# The Sommerfeld precursor and the front velocity

A real scalar field $\phi(x,t)$ of mass $m$ obeys the free Klein-Gordon equation in one space dimension,

$$\partial_t^2\phi-c^2\partial_x^2\phi+\omega_c^2\phi=0,\qquad \omega_c=\frac{mc^2}{\hbar}. \tag{1}$$

The field occupies the half-line $x>0$, where $\phi=\partial_t\phi=0$ at $t=0$, and no signal enters from infinity. At the boundary it is driven by a sine of unit amplitude that is switched on at $t=0$,

$$\phi(0,t)=f(t)=\sin(\omega_0t)\,\theta(t), \tag{2}$$

where $\theta$ is the unit step and $\omega_0>0$ is the carrier frequency. We use the abbreviations

$$T=\frac{x}{c},\qquad \tau=t-T,\qquad \xi=\frac{\omega_c^2x}{2c}=\frac{\omega_c^2T}{2}. \tag{3}$$

Thus $T$ is the travel time of light, $\tau$ is the time counted from its arrival, and $\xi$ is a rate that grows with distance. The *front* passes $x$ at the last instant up to which the field there has been zero, and the *front velocity* is $x$ divided by that time.

The Bessel functions of integer order $n\ge0$ have, for $z\ge0$, the standard series and bound

$$J_n(z)=\sum_{k=0}^\infty\frac{(-1)^k(z/2)^{2k+n}}{k!\,(k+n)!},\qquad |J_n(z)|\le\frac{(z/2)^n}{n!}. \tag{4}$$

The series gives $J_0'=-J_1$ and $(zJ_1)'=zJ_0$.

## Problem 1. One equation, two systems

(a) Find the phase and group velocities of the plane waves of (1). (b) Show that a transverse electric field in a uniform plasma obeys (1). Take the plasma to be cold, collisionless and unmagnetized, with fixed ions and nonrelativistic electrons that respond linearly. Use SI units.

**Solution.** (a) Inserting $e^{i(kx-\omega t)}$ into (1) gives $\omega^2=\omega_c^2+c^2k^2$. For $\omega>\omega_c$ the wave number is real, and

$$v_{\rm ph}=\frac{\omega}{k}=\frac{c}{\sqrt{1-\omega_c^2/\omega^2}},\qquad v_g=\frac{d\omega}{dk}=c\sqrt{1-\omega_c^2/\omega^2}. \tag{5}$$

Hence $v_{\rm ph}>c>v_g$. For $\omega<\omega_c$ the wave number is imaginary, and the bounded solution decays as $e^{-x/\ell}$ with $\ell=c/\sqrt{\omega_c^2-\omega^2}$.

> **Predict.** A photon has no mass. Which property of the plasma can take the place of $\omega_c$?

(b) Electrons of charge $-q_e$, mass $m_e$ and density $n_e$ acquire a velocity $v$ according to $m_e\partial_tv=-q_eE$. The current density $j=-q_en_ev$ then satisfies

$$\partial_tj=\varepsilon_0\omega_p^2E,\qquad \omega_p^2=\frac{n_eq_e^2}{\varepsilon_0m_e}.$$

For a transverse field that depends on $x$ and $t$, Maxwell's equations give $\partial_t^2E-c^2\partial_x^2E=-\partial_tj/\varepsilon_0$. Substituting the current yields (1) with the plasma frequency $\omega_p$ in place of $\omega_c$. Every result for $\phi$ therefore holds for the electric field divided by its driving amplitude.

> **Predict.** Does the front move at $v_{\rm ph}(\omega_0)$, at $v_g(\omega_0)$, or at neither? Does anything arrive if $\omega_0<\omega_c$? Keep your answers for Problems 3 and 5.

## Problem 2. The solution as an integral

Solve (1) and (2) with the Laplace transform $\Phi(x,s)=\int_0^\infty e^{-st}\phi(x,t)\,dt$, defined for $\operatorname{Re}s>0$.

**Solution.** The initial values vanish, so $\partial_t^2$ becomes multiplication by $s^2$. The equation and the boundary value turn into

$$c^2\partial_x^2\Phi=Q^2\Phi,\qquad Q=\sqrt{s^2+\omega_c^2},\qquad \Phi(0,s)=F(s)=\frac{\omega_0}{s^2+\omega_0^2}.$$

We take the principal square root. For $\operatorname{Re}s>0$ the number $s^2+\omega_c^2$ is neither zero nor negative real, so $Q$ is analytic in this half-plane and has a positive real part.

> **Predict.** The two independent solutions are $e^{Qx/c}$ and $e^{-Qx/c}$. Which of them describes a signal sent in from $x=0$?

The first grows without bound as $x\to\infty$ and is excluded, since nothing enters from there. This leaves

$$\Phi(x,s)=F(s)\,e^{-QT}. \tag{6}$$

The inversion integral runs upward along a line $\operatorname{Re}s=\gamma>0$. Writing $st-QT=s\tau-T(Q-s)$ separates the travel time of light from the effect of the mass:

$$\phi=\frac{1}{2\pi i}\int_{\gamma-i\infty}^{\gamma+i\infty}e^{s\tau}\,\Psi(s)\,ds,\qquad \Psi(s)=F(s)\,e^{-T(Q-s)}. \tag{7}$$

## Problem 3. Nothing arrives before light

Show that $\phi=0$ for $t\le x/c$, whatever the value of $\omega_0$.

**Solution.** We first need $Q-s$ at large $|s|$. In the right half-plane $Q=s\sqrt{1+\omega_c^2/s^2}$ with the principal root, because both sides are analytic there and agree on the positive real axis. So $Q/s$ has a positive real part, which implies $|Q+s|\ge|s|$. From $(Q-s)(Q+s)=\omega_c^2$ it follows that

$$|Q-s|\le\frac{\omega_c^2}{|s|}.$$

> **Predict.** For $\tau<0$, on which side of the line is $e^{s\tau}$ small? Which singularities of $\Psi$ lie on that side?

Close the path on the right with an arc of the circle $|s|=R>\omega_0$. On the arc $|e^{s\tau}|\le1$ for $\tau\le0$. The other factors obey

$$|F|\le\frac{\omega_0}{R^2-\omega_0^2},\qquad \left|e^{-T(Q-s)}\right|\le e^{2\xi/R}.$$

The arc is shorter than $\pi R$, so its contribution falls at least as fast as $1/R$ and vanishes as $R\to\infty$.

The poles $\pm i\omega_0$ and the branch points $\pm i\omega_c$ lie on the imaginary axis, to the left of the line. The closed path encloses no singularity, and Cauchy's theorem gives

$$\phi(x,t)=0\qquad\text{for } t\le x/c. \tag{8}$$

The carrier frequency fixes where the poles sit on the imaginary axis, but no value of it moves them into the enclosed region. Equation (8) therefore holds above, at and below the cutoff $\omega_c$. The front velocity cannot exceed $c$, although $v_{\rm ph}$ does.

## Problem 4. The field just behind the front

Approximate $\Psi$ for $|s|\gg\omega_0,\omega_c$ and invert the result.

**Solution.** By (7) and (8), $\Psi$ is the Laplace transform of $\phi$ with respect to $\tau$. The rule that $s^{-k-1}$ is the transform of $\tau^k/k!$ links the expansion of $\Psi$ at large $s$ to that of $\phi$ at small $\tau$. For $|s|>\omega_c$ the binomial series gives

$$Q-s=\frac{\omega_c^2}{2s}-\frac{\omega_c^4}{8s^3}+\dots,\qquad T(Q-s)=\frac{\xi}{s}-\frac{\xi^2}{2Ts^3}+\dots$$

> **Predict.** Three things could be dropped: the $\omega_0^2$ in the denominator of $F$, the term $\xi/s$, and the term in $1/s^3$. Which one must be kept at large distance?

Measure $s$ in units of $\xi$ by setting $s=\xi\sigma$. Then

$$\Psi=\frac{\omega_0}{\xi^2}\,\frac{1}{\sigma^2+(\omega_0/\xi)^2}\,\exp\left(-\frac1\sigma+\frac{1}{2\xi T\sigma^3}-\dots\right).$$

The parameters $(\omega_0/\xi)^2$ and $1/(\xi T)$ both fall as $1/x^2$, whereas the term $1/\sigma$ contains no small parameter. We keep it and drop the other two:

$$\Psi_S=\frac{\omega_0}{s^2}\,e^{-\xi/s}=\omega_0\sum_{k=0}^\infty\frac{(-\xi)^k}{k!\,s^{k+2}}.$$

A power series in $1/s$ that converges outside a circle may be inverted term by term. The result is $\phi_S=\omega_0\tau\,g(\xi\tau)$, where

$$g(y)=\sum_{k=0}^\infty\frac{(-y)^k}{k!\,(k+1)!}. \tag{9}$$

> **Predict.** Compare the two factorials in (9) with those in (4). Which order and which argument does the Bessel function have?

With $n=1$ and $z=2\sqrt y$, the series (4) shows that $g(y)=J_1(2\sqrt y)/\sqrt y$. We obtain the **Sommerfeld precursor**,

$$\boxed{\;\phi_S=\omega_0\sqrt{\frac{\tau}{\xi}}\;J_1\!\left(2\sqrt{\xi\tau}\right),\qquad \tau\ge0.\;} \tag{10}$$

The carrier frequency enters as a prefactor, because replacing $F$ by $\omega_0/s^2$ replaces the sine by the ramp $\omega_0t$ with the same initial slope.

## Problem 5. The error of the precursor and the speed of the front

Use the standard Laplace pair

$$\int_T^\infty e^{-st}J_0\!\left(\omega_c\sqrt{t^2-T^2}\right)dt=\frac{e^{-QT}}{Q}$$

to write $\phi$ as a real integral. Then (a) find the front velocity and (b) bound $|\phi-\phi_S|$.

**Solution.**

> **Predict.** Equation (6) contains $e^{-QT}$ without the factor $1/Q$. Which operation removes that factor?

Apply $-\partial/\partial T$ to both sides. The lower limit contributes $e^{-sT}$, and with $w=\sqrt{t^2-T^2}$ we get

$$e^{-QT}=e^{-sT}-\int_T^\infty e^{-st}\,\frac{\omega_cT}{w}\,J_1(\omega_cw)\,dt.$$

Put $t=T+u$, so that $w^2=u(u+2T)$, and define

$$Y(u)=\frac{\omega_c^2w^2}{4}=\xi u+\frac{\xi u^2}{2T}.$$

The factor that multiplies $e^{-st}$ in the integrand is then $\xi g(Y)$, and

$$e^{-T(Q-s)}=1-\xi\int_0^\infty e^{-su}g\big(Y(u)\big)\,du.$$

Multiplying by $F$ and using the convolution theorem gives, for $\tau\ge0$ and without approximation,

$$\phi=\sin\omega_0\tau-\xi\int_0^\tau g\big(Y(u)\big)\sin\omega_0(\tau-u)\,du. \tag{11}$$

(a) The bound in (4) gives $|g|\le1$, and $|\sin a|\le a$ for $a\ge0$. The second term of (11) is therefore at most $\xi\omega_0\tau^2/2$ in magnitude, so

$$\phi=\omega_0\tau+O(\tau^2)\qquad\text{as }\tau\to0^+.$$

At every distance the field leaves zero at $t=x/c$, with the slope $\omega_0$ that it had at the boundary. Together with (8) this proves

$$\boxed{\;v_{\rm front}=c\;}$$

for every mass and every carrier frequency, including carriers below the cutoff. The front velocity is neither of the velocities (5) at the carrier frequency; it is their common limit as $\omega\to\infty$.

(b) Transforming (9) term by term shows that $e^{-\xi/s}=1-\xi\int_0^\infty e^{-su}g(\xi u)\,du$. The precursor thus has a representation of the same form as (11):

$$\phi_S=\omega_0\tau-\xi\int_0^\tau g(\xi u)\,\omega_0(\tau-u)\,du. \tag{12}$$

> **Predict.** Three replacements turn (11) into (12). Find them before reading on: each contributes one term to the error.

The first replaces the sine outside the integral by its argument. Since $|\sin a-a|\le a^3/6$, this changes the result by at most $(\omega_0\tau)^3/6$.

The second does the same inside the integral. With $|g|\le1$, the change is at most

$$\xi\int_0^\tau\frac{\omega_0^3(\tau-u)^3}{6}\,du=\frac{\xi\omega_0^3\tau^4}{24}.$$

The third replaces $Y(u)$ by $\xi u$. Differentiating (9) gives $g'(y)=-J_2(2\sqrt y)/y$, so $|g'|\le1/2$ by (4). By the mean value theorem the change is at most

$$\xi\int_0^\tau\frac12\,\frac{\xi u^2}{2T}\,\omega_0(\tau-u)\,du=\frac{\xi^2\omega_0\tau^4}{48T}.$$

Adding the three contributions gives, for all $\tau\ge0$,

$$|\phi-\phi_S|\le\Delta(\tau)=\omega_0\tau\left[\frac{(\omega_0\tau)^2}{6}\left(1+\frac{\xi\tau}{4}\right)+\frac{(\xi\tau)^2\,\tau}{48T}\right]. \tag{13}$$

This gives "just behind the front" a definite meaning. On a fixed range of $\xi\tau$, the bracket is small when $\omega_0\tau\ll1$ and $\tau\ll T$. In terms of $y=\xi\tau$,

$$\frac{\Delta}{\omega_0/\xi}=\left(\frac{\omega_0}{\xi}\right)^2\frac{y^3}{6}\left(1+\frac y4\right)+\frac{y^4}{48\,\xi T},$$

which contains the two small parameters of Problem 4. Any fixed number of oscillations of (10) is therefore reproduced with an error that, relative to their height, falls as $1/x^2$.

The exact field (11) is compared with the precursor (10) in the figure, for a carrier $\omega_0=2\omega_c$ and two distances, $\omega_cT=$ 30 and 60. In units of $\omega_0/\xi$ and as a function of $\xi\tau$, the precursor is the same curve at every distance. All three curves leave zero with the same slope; the deviation from the precursor grows from one oscillation to the next, and doubling the distance reduces it to roughly a quarter.

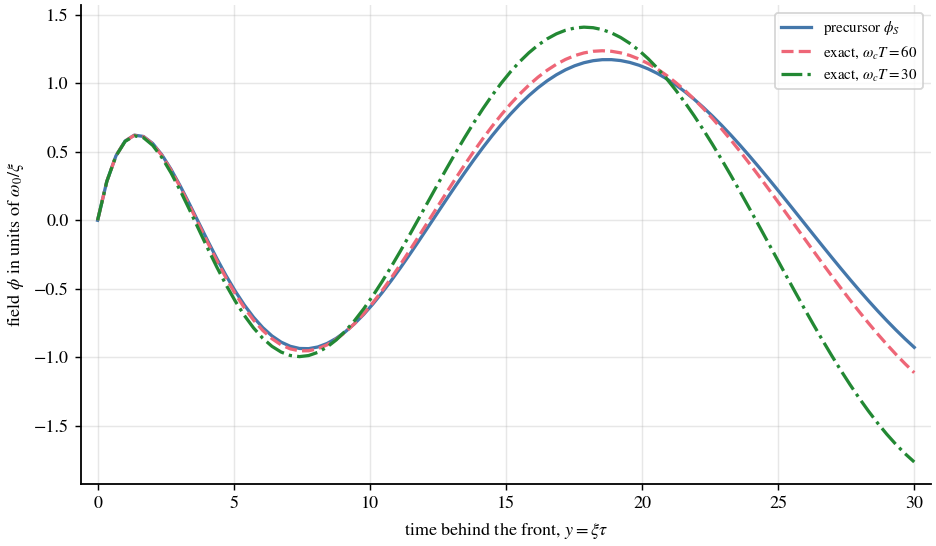

## Problem 6. The shape of the precursor

Find the zeros, the extrema and the local frequency of $\phi_S$, and relate that frequency to the group velocity.

**Solution.** With $z=2\sqrt{\xi\tau}$, equation (10) reads

$$\phi_S=\frac{\omega_0}{\xi}\,\frac z2\,J_1(z),\qquad \frac{\partial\phi_S}{\partial\tau}=\omega_0J_0(z),$$

where the derivative follows from $(zJ_1)'=zJ_0$ and $dz/d\tau=2\xi/z$. Let $a_n$ and $b_n$ be the $n$th positive zeros of $J_0$ and $J_1$. The $n$th lobe of the precursor has its extremum at $\tau=a_n^2/(4\xi)$ and ends at $\tau_n=b_n^2/(4\xi)$.

For the first lobe $a_1=$ 2.405 and $b_1=$ 3.832. Its height is 0.624 times $\omega_0/\xi$, and its duration is 3.67 times $1/\xi$.

> **Predict.** If the distance is doubled, does the first lobe become longer or shorter?

Since $\xi\propto x$, both its duration and its height are halved. Their ratio stays the same, in agreement with the fixed initial slope found in Problem 5.

For $z\gg1$ the standard asymptotic form $J_1(z)\simeq\sqrt{2/(\pi z)}\cos(z-3\pi/4)$ gives

$$\phi_S\simeq\frac{\omega_0}{\xi}\sqrt{\frac{z}{2\pi}}\,\cos\left(z-\frac{3\pi}{4}\right).$$

The envelope of $\phi_S$ grows as $\tau^{1/4}$. Its local frequency, defined as the rate of change of the phase, falls with time:

$$\Omega(\tau)=\frac{dz}{d\tau}=\sqrt{\frac{\xi}{\tau}}.$$

> **Predict.** A wave group of frequency $\omega$ needs the time $x/v_g$ to reach $x$. Which frequency arrives a time $\tau$ after the front?

By (5) the delay of the group behind the front is

$$\tau_g(\omega)=T\left[\frac{1}{\sqrt{1-\omega_c^2/\omega^2}}-1\right]\simeq\frac{\xi}{\omega^2}\qquad(\omega\gg\omega_c). \tag{14}$$

Setting $\tau_g=\tau$ gives $\omega=\sqrt{\xi/\tau}=\Omega$. The precursor thus consists of the high-frequency components created by switching the signal on, each arriving at its own group delay, with the highest first.

## Problem 7. From a half-line to a layer

The plasma of Problem 1 now fills $0<x<L$, with vacuum on both sides. A wave arrives at normal incidence, and its incident field at $x=0$ is $f(t)$. Show that (10), with $\omega_c=\omega_p$ and $T=L/c$, describes the beginning of the transmitted field $\phi_{\rm out}$ at $x=L$, and bound the error.

**Solution.** The transformed field has the form

$$\Phi=\begin{cases}Fe^{-sx/c}+A_re^{sx/c}, & x<0,\\ A_+e^{-Qx/c}+A_-e^{Qx/c}, & 0<x<L,\\ A_te^{-s(x-L)/c}, & x>L.\end{cases}$$

The tangential electric and magnetic fields are continuous at both faces, and hence so are $\Phi$ and $\partial_x\Phi$. Define

$$r=\frac{Q-s}{Q+s}=\frac{(Q-s)^2}{\omega_p^2}.$$

The two conditions at $x=L$ give $A_-=rA_+e^{-2QT}$ and $A_t=(1+r)A_+e^{-QT}$. Eliminating $A_r$ from the two conditions at $x=0$ gives $2sF=(Q+s)(A_+-rA_-)$. Since $2s/(Q+s)=1-r$, these combine to

$$A_t=\frac{(1-r^2)\,Fe^{-QT}}{1-r^2e^{-2QT}}. \tag{15}$$

> **Predict.** Expand the denominator as a geometric series. What path through the layer does each term describe, and when can it first arrive?

The series converges because $\operatorname{Re}(Q/s)>0$ makes $|r|<1$. Its $k$th term, counted from zero, contains $e^{-(2k+1)QT}$ and describes $2k+1$ crossings of the layer. The accompanying factor $(1-r^2)r^{2k}$ is analytic and bounded in the right half-plane, so the argument of Problem 3 makes this term vanish for $t\le(2k+1)T$.

For $\tau<2T$ the transmitted field is therefore the inverse transform of $(1-r^2)Fe^{-QT}$. By a standard Laplace pair, $r^2=(Q-s)^4/\omega_p^4$ is the transform of $4J_4(\omega_pu)/u$. With $\phi$ the half-line solution (11) at $x=L$, written as a function of $\tau$,

$$\phi_{\rm out}(\tau)=\phi(\tau)-\int_0^\tau\frac{4J_4(\omega_pu)}{u}\,\phi(\tau-u)\,du.$$

By (4) the kernel is at most $\omega_p^4u^3/96$ in magnitude, and the integral of this bound is $(\omega_p\tau)^4/384$. Moreover $|\phi|\le\omega_0\tau+\Delta(\tau)$ throughout the interval, by (13) and $|g|\le1$. Hence, for $0\le\tau<2T$,

$$|\phi_{\rm out}-\phi_S|\le\delta(\tau)=\Delta+(\omega_0\tau+\Delta)\,\frac{(\omega_p\tau)^4}{384}. \tag{16}$$

The two faces of the layer change neither the arrival time of the front nor its initial slope.

## Problem 8. A radio pulse through an ionospheric layer

Model an ionospheric layer by the uniform plasma of Problem 7, with plasma frequency $\omega_p/2\pi=$ 10 MHz and an assumed thickness $L=$ 100 km. A pulse consisting of a whole number of cycles begins as in (2), with an assumed carrier frequency $\omega_0/2\pi=$ 20 MHz. All results below belong to this model.

(a) When does the front emerge, and what is the group delay of the carrier? (b) Give the first three lobes of the precursor and bound their error. (c) What changes for an assumed carrier of 5 MHz? (d) What does the duration of the first lobe reveal about the layer?

**Solution.** (a) The front emerges at $T=L/c=$ 334 µs. By (5) the carrier has $v_g/c=$ 0.866, and by the unexpanded form of (14) its group delay behind the front is $\tau_g=$ 51.6 µs.

> **Predict.** The period of the carrier is 50 ns. Is the first lobe of the precursor longer or shorter than that?

(b) The rate that sets the time scale is $\xi=\omega_p^2L/(2c)=$ 6.58 × 10¹¹ s⁻¹. The scale of the amplitude is $\omega_0/\xi=$ 1.91 × 10⁻⁴, and the second small parameter is $1/(\xi T)=$ 4.55 × 10⁻⁹. The formulas of Problem 6 give the following lobes, with the field in units of the incident amplitude.

| Lobe | Extremum at $\tau$ (ps) | $\phi_S$ at the extremum | End of lobe $\tau_n$ (ps) |
|---|---|---|---|
| 1 | 2.20 | 1.19 × 10⁻⁴ | 5.57 |
| 2 | 11.6 | −1.79 × 10⁻⁴ | 18.7 |
| 3 | 28.4 | 2.24 × 10⁻⁴ | 39.3 |

All three lobes pass in less than one carrier period. A pulse of duration $t_d$ with a whole number of cycles is $f(t)-f(t-t_d)$, and by linearity and Problem 7 the second term contributes nothing at the exit before $\tau=t_d$. The table therefore holds for any such pulse.

At the third extremum the local frequency is $\Omega/2\pi=$ 24.2 GHz. Taking the duration of the third lobe as half a period gives $1/[2(\tau_3-\tau_2)]=$ 24.3 GHz, which agrees with it to within one percent.

The bound (16) applies because $\tau_3<2T$. It increases with $\tau$, so its value at $\tau_3$ covers the whole table: $\delta(\tau_3)=$ 1.6 × 10⁻⁷. This is 0.13 percent of the height of the first lobe.

> **Predict.** A carrier of 5 MHz lies below the plasma frequency. Does the layer stop its precursor?

(c) A steady wave of this frequency decays inside the plasma over the length $\ell=$ 5.51 m, and the layer is 1.82 × 10⁴ such lengths thick. The front nevertheless emerges at the same time $T$, by Problems 5 and 7.

The rate $\xi$ does not contain $\omega_0$, so the zeros and extrema of $\phi_S$ stay at the times in the table. The heights scale with $\omega_0$, and the first becomes 2.98 × 10⁻⁵. Since $\delta/\omega_0$ decreases when $\omega_0$ is lowered, the relative error bound of part (b) still holds.

(d) Inserting the definition of $\omega_p$ into $\xi$ gives $\xi=q_e^2n_eL/(2\varepsilon_0m_ec)$. The first zero $\tau_1=b_1^2/(4\xi)$ thus determines the number of electrons per unit area of the layer,

$$n_eL=\frac{\varepsilon_0m_ec\,b_1^2}{2q_e^2\,\tau_1}.$$

For either carrier, the first lobe of duration 5.57 ps corresponds to $n_eL=$ 1.24 × 10¹⁷ m⁻², that is, to a density $n_e=$ 1.24 × 10¹² m⁻³ over the thickness of 100 km.